## Sine-Gordon form of a lattice Coulomb gas and its Poisson-Boltzmann saddle point

### Premises and conventions

Ions of species $s$ carry charge $z_s e$ with integer valence $z_s$. They occupy the sites $r$ of a finite simple cubic lattice of spacing $a$, in a continuum of relative permittivity $\varepsilon$ at temperature $T$. The lattice is periodic in $x$ and $y$. In the third direction it ends at two grounded electrodes, where the potential is zero. A site may hold any number $n_s(r)=0,1,2,\dots$ of ions of each species, and it may also hold a prescribed fixed charge $eQ_r$ with $Q_r$ real. SI units are used, $\beta=1/(k_BT)$, and the Bjerrum length is
$$l_B=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon}.$$

The lattice Laplacian is $(\Delta f)_r=a^{-2}\sum_{r'}(f_{r'}-f_r)$, summed over the six neighbours, with $f=0$ on the electrodes. Summation by parts gives
$$\sum_r f_r(-\Delta f)_r=a^{-2}\sum_{\text{bonds}}(f_r-f_{r'})^2 ,$$
where bonds to the electrodes are included. The right side vanishes only if $f$ is constant and equal to its electrode value, zero. Hence $-\Delta$ is positive definite and has an inverse.

Let $q_r=\sum_s z_s n_s(r)$. The potential obeys $-\varepsilon_0\varepsilon(\Delta\psi)_r=e(q_r+Q_r)/a^3$, and the electrostatic energy is $U=\tfrac12\sum_r e(q_r+Q_r)\psi_r$. Therefore
$$\beta U=\tfrac12(q+Q)^{T}C(q+Q),\qquad C=K^{-1},\qquad K=\frac{a^3}{4\pi l_B}(-\Delta).$$
This energy includes the finite lattice self-energy of each ion. It also gives $\beta e\psi=C(q+Q)$.

With fugacities $\lambda_s$, which have the dimension of a number density, the grand partition function is
$$\Xi=\sum_{\{n_s(r)\}}\left[\prod_{r,s}\frac{(a^3\lambda_s)^{n_s(r)}}{n_s(r)!}\right]e^{-\beta U}.$$

### Hubbard-Stratonovich transformation

Let $\phi_r$ be a real variable on each site and $Z_0=\int d\phi\,e^{-\frac12\phi^TK\phi}$. Since $K$ is symmetric and positive definite, completing the square gives
$$e^{-\frac12(q+Q)^TC(q+Q)}=\frac1{Z_0}\int d\phi\;e^{-\frac12\phi^TK\phi-i(q+Q)^T\phi}.$$

The charges now enter linearly in the exponent, so the occupation sums factorise over sites and species:
$$\sum_{n=0}^{\infty}\frac{(a^3\lambda_s)^n}{n!}e^{-iz_sn\phi_r}=\exp\!\left(a^3\lambda_s e^{-iz_s\phi_r}\right).$$
Sum and integral may be exchanged because the sum of absolute values is bounded by a constant times the integrable Gaussian. The result is
$$\Xi=\frac1{Z_0}\int d\phi\,e^{-S[\phi]},\qquad
S=\tfrac12\phi^TK\phi+iQ^T\phi-a^3\sum_{r,s}\lambda_se^{-iz_s\phi_r}.$$

For a fixed smooth field and a smooth fixed-charge density $\rho_f=Q_r/a^3$, the sums become integrals as $a\to0$:
$$S=\int d^3r\left[\frac{(\nabla\phi)^2}{8\pi l_B}+i\rho_f\phi-\sum_s\lambda_se^{-iz_s\phi}\right].$$
The integration measure remains the one defined on the lattice. For a symmetric salt with valences $\pm z$ and equal fugacities $\lambda$, the last sum is $2\lambda\cos(z\phi)$, so the action contains $-2\lambda\cos(z\phi)$. This is the sine-Gordon action.

### Meaning of the field

Differentiate $\ln\Xi$ with respect to $Q_r$ in both representations. The ion sum gives $-\langle [C(q+Q)]_r\rangle$ and the field integral gives $-i\langle\phi_r\rangle$. Hence
$$i\langle\phi_r\rangle=\beta e\langle\psi_r\rangle .$$
If $\lambda_s$ is allowed to vary from site to site, differentiation with respect to $\lambda_s(r)$ gives the mean ion density
$$\rho_s(r)=\lambda_s\langle e^{-iz_s\phi_r}\rangle .$$

### The saddle point

Stationarity of the lattice action requires
$$(K\phi)_r+iQ_r+ia^3\sum_sz_s\lambda_se^{-iz_s\phi_r}=0 .$$
Put $\phi=-iu$, that is $i\phi=u$, with $u$ real. Multiplication by $i$ gives
$$(Ku)_r=Q_r+a^3\sum_sz_s\lambda_se^{-z_su_r}.$$
Inserting $K$ and dividing by $a^3/(4\pi l_B)$ yields
$$\Delta u=-4\pi l_B\left[\frac{Q_r}{a^3}+\sum_sz_s\lambda_se^{-z_su}\right].\tag{1}$$
This is the nonlinear Poisson-Boltzmann equation on the lattice. For smooth fields $\Delta\to\nabla^2$ as $a\to0$. With $u=\beta e\psi$, a symmetric salt and no fixed charge at the point considered, it reads
$$\nabla^2\psi=\frac{2ze\lambda}{\varepsilon_0\varepsilon}\sinh\frac{ze\psi}{k_BT}.$$

**Existence and uniqueness.** On the imaginary axis the action is the real function
$$F(u)=S[-iu]=-\tfrac12u^TKu+Q^Tu-a^3\sum_{r,s}\lambda_se^{-z_su_r}.$$
It is strictly concave and tends to $-\infty$ as $|u|\to\infty$. It therefore has one stationary point $u^*$, its maximum, and equation (1) has one real solution.

**Moving the contour.** The integrand is entire in each $\phi_r$. In any strip of bounded imaginary part the Gaussian factor decays and the factors containing $\lambda_s$ stay bounded. By Cauchy's theorem the contours can be shifted, one variable at a time, to $\phi=-iu^*+\eta$ with $\eta$ real. There
$$\operatorname{Re}S-F(u^*)=\tfrac12\eta^TK\eta+a^3\sum_{r,s}\lambda_se^{-z_su^*_r}\left[1-\cos(z_s\eta_r)\right]\ge\tfrac12\eta^TK\eta .\tag{2}$$
Thus $|e^{-S}|$ is largest at $\eta=0$. Integrating the bound gives
$$\Xi\le e^{-F(u^*)}.$$

**The limit in which the saddle dominates.** Replace $l_B\to g\,l_B$, $\lambda_s\to\lambda_s/g$ and $Q\to Q/g$, with the lattice and the valences fixed. Then $S\to S/g$, while $u^*$ is unchanged. Set $\eta=\sqrt g\,t$. The terms linear in $\eta$ cancel at the saddle, so as $g\to0$
$$\frac{S-F(u^*)}{g}\to\tfrac12t^T(K+W)t,\qquad W_{rr'}=\delta_{rr'}\,a^3\sum_sz_s^2\lambda_se^{-z_su^*_r}.$$
By (2) the integrand is dominated by $e^{-\frac12t^TKt}$ for every $g$. Dominated convergence then gives
$$\Xi_g\,e^{F(u^*)/g}\to\left[\frac{\det K}{\det(K+W)}\right]^{1/2},\qquad g\ln\Xi_g\to-F(u^*).$$
The same argument gives $i\langle\phi_r\rangle\to u^*_r$ and $\langle e^{-iz_s\phi_r}\rangle\to e^{-z_su^*_r}$. Hence the mean potential $\beta e\langle\psi_r\rangle$ tends to $u^*_r$. The ion densities are $(\lambda_s/g)\langle e^{-iz_s\phi_r}\rangle$, and multiplied by $g$ they tend to $\lambda_se^{-z_su^*_r}$.

The saddle-point approximation at $g=1$ replaces the two averages by their saddle values, so that $\beta e\langle\psi_r\rangle=u^*_r$ and $\rho_s(r)=\lambda_se^{-z_su^*_r}$. In this approximation $\lambda_s$ is the ion density at zero potential.

### Illustration: a charged sheet in a model of dilute KCl

Let K⁺ and Cl⁻ be the ions $z=\pm1$ of the lattice gas at 298 K. The concentration of each at zero potential is 10 mol/m³, so $\lambda$ is this value times $N_A$. The relative permittivity 80 and the spacing $a=$ 2 nm are assumed model parameters. Number the layers by $n$, with grounded electrodes at $n=\pm5$. Each site of layer $n=0$ carries a fixed charge $+e$, so $Q_0=1$.

A lateral translation or a reflection $n\to-n$ maps the solution of (1) onto a solution. By uniqueness $u$ depends on $n$ alone and $u_n=u_{-n}$. Equation (1) becomes
$$2u_n-u_{n+1}-u_{n-1}+\kappa^2a^2\sinh u_n=\frac{4\pi l_B}{a}Q_0\,\delta_{n0},\qquad\kappa^2=8\pi l_B\lambda,\quad u_{\pm5}=0 .$$

The parameters give $l_B=$ 0.701 nm, $\kappa^{-1}=$ 3.07 nm and $\kappa^2a^2=$ 0.424. For a trial value of $u_4$, the equations for $n=4,3,2,1$ give $u_3,u_2,u_1,u_0$ in turn. The equation for $n=0$ then fixes $u_4$. The solution is as follows, with $\psi_n=k_BTu_n/e$ and concentrations $\lambda e^{\pm u_n}/N_A$.

| Layer $n$ | $u_n$ | $\psi_n$ (mV) | Cl⁻ (mol/m³) | K⁺ (mol/m³) |
|---|---|---|---|---|
| 0 | 2.30 | 59.0 | 99.6 | 1.00 |
| ±1 | 1.14 | 29.4 | 31.4 | 3.19 |
| ±2 | 0.585 | 15.0 | 18.0 | 5.57 |
| ±3 | 0.290 | 7.45 | 13.4 | 7.48 |
| ±4 | 0.120 | 3.07 | 11.3 | 8.87 |

Summing the layer equations from $n=-4$ to $4$ makes the differences telescope to $2u_4$. Division by $4\pi l_B/a$ gives the charge balance per lateral site,
$$Q_0=2\lambda a^3\sum_{n=-4}^{4}\sinh u_n+\frac{a\,u_4}{2\pi l_B}.$$
The mobile ions supply a compensating charge of magnitude 0.946 $e$, and the two electrodes together supply 0.0543 $e$.

Replacing $\sinh u_n$ by $u_n$ gives the linearised problem. Its solution is $u_n\propto\sinh[\mu(5-|n|)]$ with $2\sinh(\mu/2)=\kappa a$, because then $2\cosh\mu=2+\kappa^2a^2$. The equation at $n=0$ fixes the amplitude:
$$u_0^{\text{lin}}=\frac{4\pi l_BQ_0}{a}\,\frac{\tanh5\mu}{2\sinh\mu}.$$
This equals 3.20, or 82.3 mV, and exceeds the nonlinear saddle value of 59.0 mV. These potentials and concentrations are saddle-point values of the lattice model with its assumed parameters.

The linearised potential $u_0^{\text{lin}}$ and the nonlinear saddle value $u_0$ nearly coincide when the sheet carries little charge, but separate as $Q_0$ grows, with the linearised value increasingly too high. Both are plotted against $Q_0$ at 298 K, with 10 mol/m³ of each ion at zero potential, $\varepsilon=$ 80, $a=$ 2 nm and the electrodes kept at $n=\pm5$. The vertical line marks the charge used in the table.

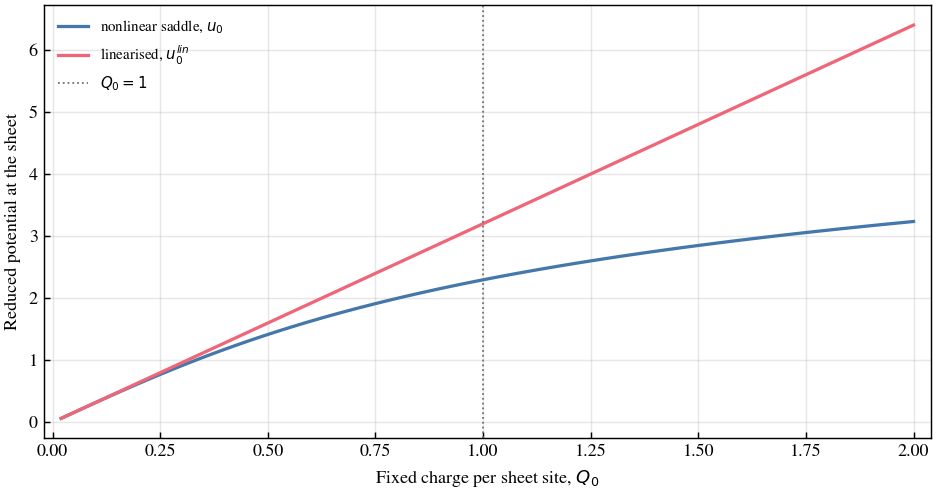

